Lognormal threshold tail from Gaussian gate length

A Gaussian spread of gate length L gives a FinFET a lognormal spread of threshold roll-off R. The logarithm of R is linear in L, so the roll-off has a long tail on the short-gate side. This page derives the distribution, its quantiles and its mean in two ways, then lists what each derivation assumes.

1. Model and conventions

The transistor is an n-channel FinFET with threshold voltage

V_T(L) = V_∞ − R(L), R(L) = C exp(−L/(2λ)).

R is counted positive when it lowers the threshold. V_∞ is the long-gate threshold, C > 0 is a voltage prefactor, and λ > 0 is the electrostatic decay length. These three parameters are the same for all devices. The gate length L is Gaussian with mean L0 and standard deviation σ_L > 0.

Three abbreviations are used throughout:

R0 = R(L0), the roll-off at the mean gate length
s = σ_L/(2λ), the length spread in units of 2λ
Z = (L0 − L)/σ_L, the length deviation, positive for a short gate

Z is a standard normal variable, because a Gaussian is symmetric about its mean. Its density is φ(u) = exp(−u²/2)/√(2π), and its distribution function is Φ(z) = P(Z ≤ z). Substituting L = L0 − σ_L Z into R gives

R = R0 exp(sZ). (1)

The z-sigma short gate has length L0 − zσ_L. The z-sigma quantile r_z of the roll-off is defined by P(R ≤ r_z) = Φ(z).

Result:

(a) ln(R/R0) is Gaussian with mean 0 and standard deviation s, so R is lognormal.
(b) r_z = R0 exp(zs) = R0 exp(zσ_L/(2λ)).
(c) E[R] = R0 exp(s²/2) = R0 exp(σ_L²/(8λ²)).

2. First derivation: map the probabilities

This route carries the distribution function of L over to R, then integrates to find the mean.

Step 1: turn a limit on R into a limit on L. R(L) is strictly decreasing. For any r > 0, the condition R ≤ r therefore means L ≥ ℓ(r), where ℓ(r) is the length at which the roll-off equals r. Dividing r = C exp(−ℓ/(2λ)) by R0 = C exp(−L0/(2λ)) and taking the logarithm gives

ℓ(r) = L0 − 2λ ln(r/R0).

Step 2: find the distribution function. The condition L ≥ ℓ(r) is the same as Z ≤ (L0 − ℓ(r))/σ_L. Since 2λ/σ_L = 1/s,

P(R ≤ r) = Φ(ln(r/R0)/s). (2)

Setting r = R0 exp(y) turns this into P(ln(R/R0) ≤ y) = Φ(y/s), which is statement (a). Differentiating (2) with respect to r gives the lognormal density

f(r) = exp(−[ln(r/R0)]²/(2s²)) / (r s √(2π)), r > 0.

Step 3: find the quantile. Φ is strictly increasing, so equating the right side of (2) to Φ(z) requires ln(r_z/R0)/s = z. Hence r_z = R0 exp(zs), which is statement (b). This is also R(L0 − zσ_L), the roll-off of the z-sigma short gate.

Step 4: find the mean. In E[R] = ∫ r f(r) dr, taken from 0 to ∞, substitute r = R0 exp(su). Then dr = s r du and f(r) dr = φ(u) du, so

E[R] = R0 ∫ exp(su) φ(u) du, with u from −∞ to ∞.

Completing the square in the exponent gives

su − u²/2 = s²/2 − (u − s)²/2.

The factor exp(s²/2) leaves the integral. What remains is a unit-variance Gaussian density centred at u = s, whose integral is 1. Therefore E[R] = R0 exp(s²/2), which is statement (c).

3. Second derivation: solve for the moments, then invert

This route starts from averages of powers of R. It obtains them from a differential equation and recovers the distribution by a Fourier transform.

Step 1: an identity for Gaussian averages. The density obeys φ′(u) = −u φ(u). Let g be a continuously differentiable function for which g(u)φ(u) vanishes at u → ±∞ and the averages below converge. Integration by parts then gives

E[Z g(Z)] = −∫ g(u) φ′(u) du = ∫ g′(u) φ(u) du = E[g′(Z)]. (3)

Step 2: an equation for the moments. For complex p define

M(p) = E[(R/R0)^p] = E[exp(psZ)],

where the power means exp(p ln(R/R0)). For |p| ≤ P the integrand of M and its p-derivative are bounded in magnitude by exp(Ps|u|)φ(u) and s|u|exp(Ps|u|)φ(u). Both bounds are integrable, so M exists and may be differentiated under the average:

M′(p) = s E[Z exp(psZ)].

Apply (3) with g(u) = exp(psu), whose derivative is g′(u) = ps exp(psu). The result is

M′(p) = p s² M(p), M(0) = 1.

It follows that the derivative of M(p) exp(−p²s²/2) is zero. This product equals 1 at p = 0, so

M(p) = exp(p²s²/2). (4)

Step 3: read off the mean. Setting p = 1 gives E[R] = R0 exp(s²/2), which is statement (c).

Step 4: recover the distribution. Write Y = ln(R/R0). Setting p = it with real t in (4) gives the characteristic function of Y:

E[exp(itY)] = exp(−s²t²/2).

This function is absolutely integrable over t. By the Fourier inversion theorem, Y then has a continuous density h. The characteristic function is even in t, so

h(y) = (1/π) ∫ exp(−s²t²/2) cos(ty) dt, with t from 0 to ∞.

Differentiate with respect to y, and use t exp(−s²t²/2) = −(1/s²) d/dt exp(−s²t²/2). Integration by parts has vanishing boundary terms and gives

h′(y) = −(y/s²) h(y).

The solution is h(y) = h(0) exp(−y²/(2s²)). The Gaussian integral at y = 0 gives h(0) = 1/(s√(2π)). Thus Y is Gaussian with mean 0 and standard deviation s, which is statement (a).

Step 5: find the quantile. The exponential is increasing, so R ≤ R0 exp(zs) means Y ≤ zs. Integrating h from −∞ to zs with y = su gives

P(Y ≤ zs) = ∫ φ(u) du, with u from −∞ to z, which equals Φ(z).

Because h is positive, no other value has this probability. Hence r_z = R0 exp(zs), which is statement (b).

4. Numbers for the FinFET

The mean gate length is L0 = 18 nm and the decay length is λ = 4 nm. The length spread σ_L = 1 nm and the prefactor C = 0.6 V are assumed model parameters. They give s = 0.125 and R0 = 63.2 mV.

For each z, the lines below give the gate length, the roll-off quantile, and the probability of a larger roll-off:

z = 1: L = 17 nm, r_z = 71.7 mV, probability 0.159
z = 2: L = 16 nm, r_z = 81.2 mV, probability 0.0228
z = 3: L = 15 nm, r_z = 92.0 mV, probability 0.00135
z = 4: L = 14 nm, r_z = 104 mV, probability 3.17 × 10⁻⁵

The mean roll-off is 63.7 mV, which is 0.496 mV above R0. Equating E[R] to R(L0 − d) gives d = σ_L²/(4λ). The mean roll-off therefore belongs to a gate 0.0625 nm shorter than L0.

5. What this does to the threshold tail

A large R is a low V_T. The threshold that a fraction Φ(−z) of devices falls below is therefore

V_∞ − R0 exp(zσ_L/(2λ)).

Relative to the device with L = L0, a gate shorter by zσ_L lowers the threshold by R0[exp(zs) − 1]. A gate longer by the same amount raises it by R0[1 − exp(−zs)]. The first shift is exp(zs) times the second. At z = 3 the shifts are 28.8 mV down and 19.8 mV up.

A linear expansion about L0 replaces exp(zs) by 1 + zs. Since exp(x) > 1 + x for x ≠ 0, it gives too small a roll-off at every z ≠ 0. At z = 3 it gives 87.0 mV instead of 92.0 mV.

Fitting a Gaussian to the correct mean and standard deviation of R does not remove the error in this example. From (4) with p = 2, the variance is

E[R²] − E[R]² = R0² [exp(2s²) − exp(s²)],

so the standard deviation is 8.00 mV. The fitted Gaussian puts its three-sigma roll-off at 87.7 mV and assigns probability 0.00135 to larger values. By (2), the lognormal distribution gives that same region probability 0.00441, which is 3.27 times as much.

Roll-off r is varied in the plot, which shows the probability of a larger roll-off for the lognormal distribution and for the fitted Gaussian, with L0 = 18 nm, λ = 4 nm, σ_L = 1 nm and C = 0.6 V held fixed. In the upper tail the lognormal curve lies above the Gaussian one, and the gap on the logarithmic scale widens as r grows past the marked three-sigma point of the fit.

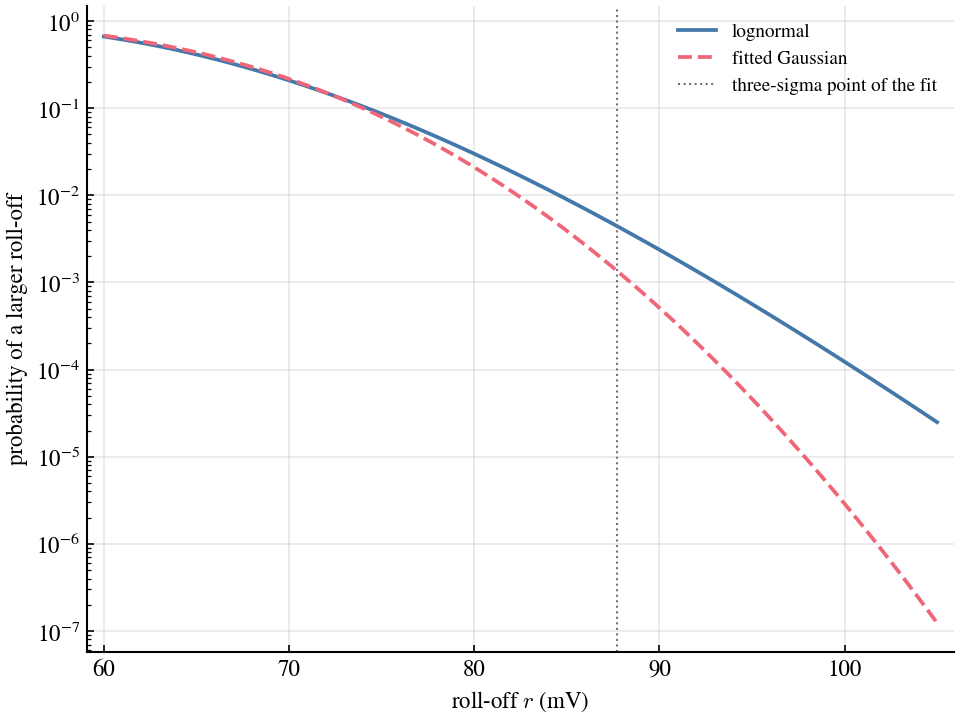

6. What each route assumes

Both routes assume the following:

• The roll-off is C exp(−L/(2λ)) with the same C and λ for all devices. The threshold formula also needs a common V_∞.
• L is Gaussian over the whole real line, and the exponential is used over that whole line.

The second premise includes negative lengths, which no gate has. The completed square of section 2 shows how much they contribute. L < 0 means Z > L0/σ_L, and integrating over that range gives the fraction Φ(s − L0/σ_L) of E[R]. For the parameters of section 4 this fraction is 9.2 × 10⁻⁷².

The first route assumes in addition:

• R(L) is strictly decreasing, so each r > 0 has one limiting length ℓ(r).
• The exponential form enters (2) through ℓ(r), and it enters the mean through the completed square.

The quantile part of this route carries over to any continuous, strictly decreasing R(L): the z-sigma quantile is then R(L0 − zσ_L). The lognormal form and the mean formula rest on the exponential.

The second route assumes in addition:

• The exponential form holds from the start, because it turns (3) into a closed equation for M(p).
• The boundary terms vanish and differentiation under the average is allowed. The Gaussian factor secures both.
• The Fourier inversion theorem applies, which the integrable characteristic function secures.

This route does not use the limiting length ℓ(r). It finds the mean before the distribution is known, whereas the first route finds the distribution first and integrates over it.